Dear Tom,

A grey tin nucleus inside white tin can be excluded by elasticity alone, and one degree of freedom is enough to show it. The same calculation tells you what changes near a crack in a solder joint, if relaxation there leaves one tenth of the misfit.

The premises are these. A sphere of radius R turns grey inside an infinite white matrix that was free of stress. Both phases are isotropic and linearly elastic, with the same Young's modulus E > 0 and Poisson ratio ν, where −1 < ν < 1/2. The interface stays coherent, so the displacement is continuous across it. If cut free, the grey sphere would differ from its hole by the linear strain e, equal in all directions. Strains are treated as small, and all energies are per volume of the inclusion, measured before the transformation.

**One mode**

For a radial displacement u(r), equilibrium within each phase requires d/dr(u′ + 2u/r) = 0. Its solutions are r and 1/r². The displacement must vanish at the centre and far away, and it must be continuous at R. This leaves one amplitude a:

inside: u = a r
outside: u = a R³/r²

Let κ = E/[3(1 − 2ν)] be the bulk modulus and μ = E/[2(1 + ν)] the shear modulus. Inside, the elastic strain is a − e in every direction, which stores (9/2)κ(a − e)². Outside, the strains are −2aR³/r³ along the radius and aR³/r³ in the two directions across it. Their sum is zero, so the matrix is sheared without a change of volume. Integrating its energy from R to infinity and dividing by 4πR³/3 gives 6μa². The whole model is therefore

w(a) = (9/2)κ(a − e)² + 6μa².

These are two springs in series, of stiffness 9κ and 12μ, sharing the misfit e. Setting dw/da = 0 gives

a = 3κe/(3κ + 4μ) = e(1 + ν)/[3(1 − ν)].

This condition is also the balance of radial stress at the interface, 3κ(a − e) = −4μa. The solution thus satisfies every equilibrium condition. Since κ and μ are positive, the elastic energy is convex, and no other displacement field, radial or not, can lower it. Inserting a gives

w = 18κμe²/(3κ + 4μ) = E e²/(1 − ν).

The radius has dropped out, and so has the sign of e.

**Numbers for the model**

I use assumed parameters throughout, so the results belong to the model and are not measured properties of tin: E = 50 GPa, ν = 0.35 and e = 0.08. The interface then moves by the fraction 0.692 of the free misfit. The energies are:

sphere: 151 J/cm³
matrix: 341 J/cm³
sum of the two springs: 492 J/cm³
E e²/(1 − ν): 492 J/cm³

**Comparison with the general statement**

The result does not depend on the spherical shape. Let θ(x) be 1 in a grey region of any shape and finite volume, and 0 elsewhere. Try a displacement u = ∇φ. With M = κ + 4μ/3, the divergence of the stress is M∇(∇²φ) − 3κe∇θ. It vanishes if

∇²φ = 3κeθ/M,

with a displacement that decays far away. Inside the region the trace of the stress is then 9κe(κ/M − 1). For a body in equilibrium without external load, the stored energy is −1/2 times the integral of stress times misfit strain. Here this gives

w = (9/2)κe²(1 − κ/M) = E e²/(1 − ν),

the value from the two springs. A wide flat plate provides a separate check. Away from its rim, its elastic strain is −e in both in-plane directions, and its normal stress is zero. Minimising its energy over the normal strain again gives E e²/(1 − ν). Flattening the nucleus therefore does not evade the elastic cost under these premises.

**Why nucleation is excluded**

Let g be the free energy per volume released when white tin turns grey without stress, and let γ > 0 be the interface energy per area. A nucleus of volume V and area A changes the free energy by

ΔG = (w − g)V + γA.

If w ≥ g, the first term is never negative and the second is positive. Every coherent nucleus then costs energy, whatever its size or shape. For a sphere ΔG rises steadily with r, so there is no critical radius from which growth could run downhill. Equality belongs to the excluded side because the interface still has to be paid for.

With an assumed driving energy g = 20 J/cm³, the bulk model has w/g = 24.6. Nucleation in the bulk is excluded.

**Near the crack**

Here I add one premise: relaxation leaves a fraction f of the misfit, stores no energy itself, and leaves g and γ unchanged. The remaining misfit fe is carried elastically as in the bulk model. I have not solved the elastic field of the crack; its whole effect is contained in f. The stored energy becomes

w(f) = f²E e²/(1 − ν).

The square matters. One tenth of the misfit means one hundredth of the energy:

bulk, f = 1: w = 492 J/cm³, w − g = 472 J/cm³
crack, f = 1/10: w = 4.92 J/cm³, w − g = −15.1 J/cm³

The sign has changed, and the elastic exclusion is lifted. Had relaxation left one tenth of the energy instead, w would be 49.2 J/cm³, still above g, and the nucleus would remain excluded. The boundary lies at

f = √[g(1 − ν)/(E e²)] = 0.202.

For f below this value a large enough nucleus can lower the free energy.

The stored energy w(f) is plotted here against the fraction f of the misfit that is left, both on logarithmic scales, with E = 50 GPa, ν = 0.35, e = 0.08 and g = 20 J/cm³ held fixed. It meets g at the boundary f = 0.202: the crack, at f = 0.1, lies on the side where w(f) is below g, while the bulk, at the right-hand edge, lies far above it.

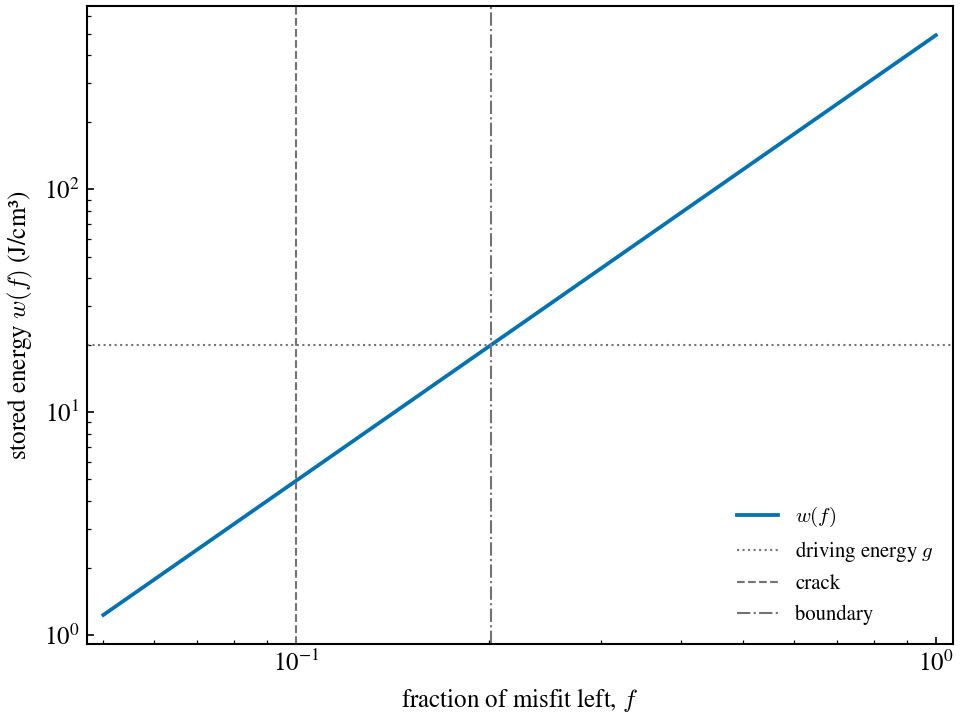

Lifting the exclusion does not remove the barrier. For a sphere with w(f) < g, setting dΔG/dr = 0 gives

r* = 2γ/[g − w(f)]
ΔG* = 16πγ³/{3[g − w(f)]²}.

With an assumed γ = 0.02 J/m², the model near the crack has r* = 2.65 nm and ΔG* = 3.68 eV. At 240 K this barrier is 178 kT, where k is Boltzmann's constant. The elastic criterion thus tells you whether a critical nucleus exists; the interface energy then helps set the barrier to forming it.

For your joint, the quantities to determine are g at the test temperature and the misfit fe that survives beside the crack. Within these premises, compare E(fe)²/(1 − ν) with g: if it is equal or larger, a coherent grey nucleus is excluded there too.

Yours,
Clara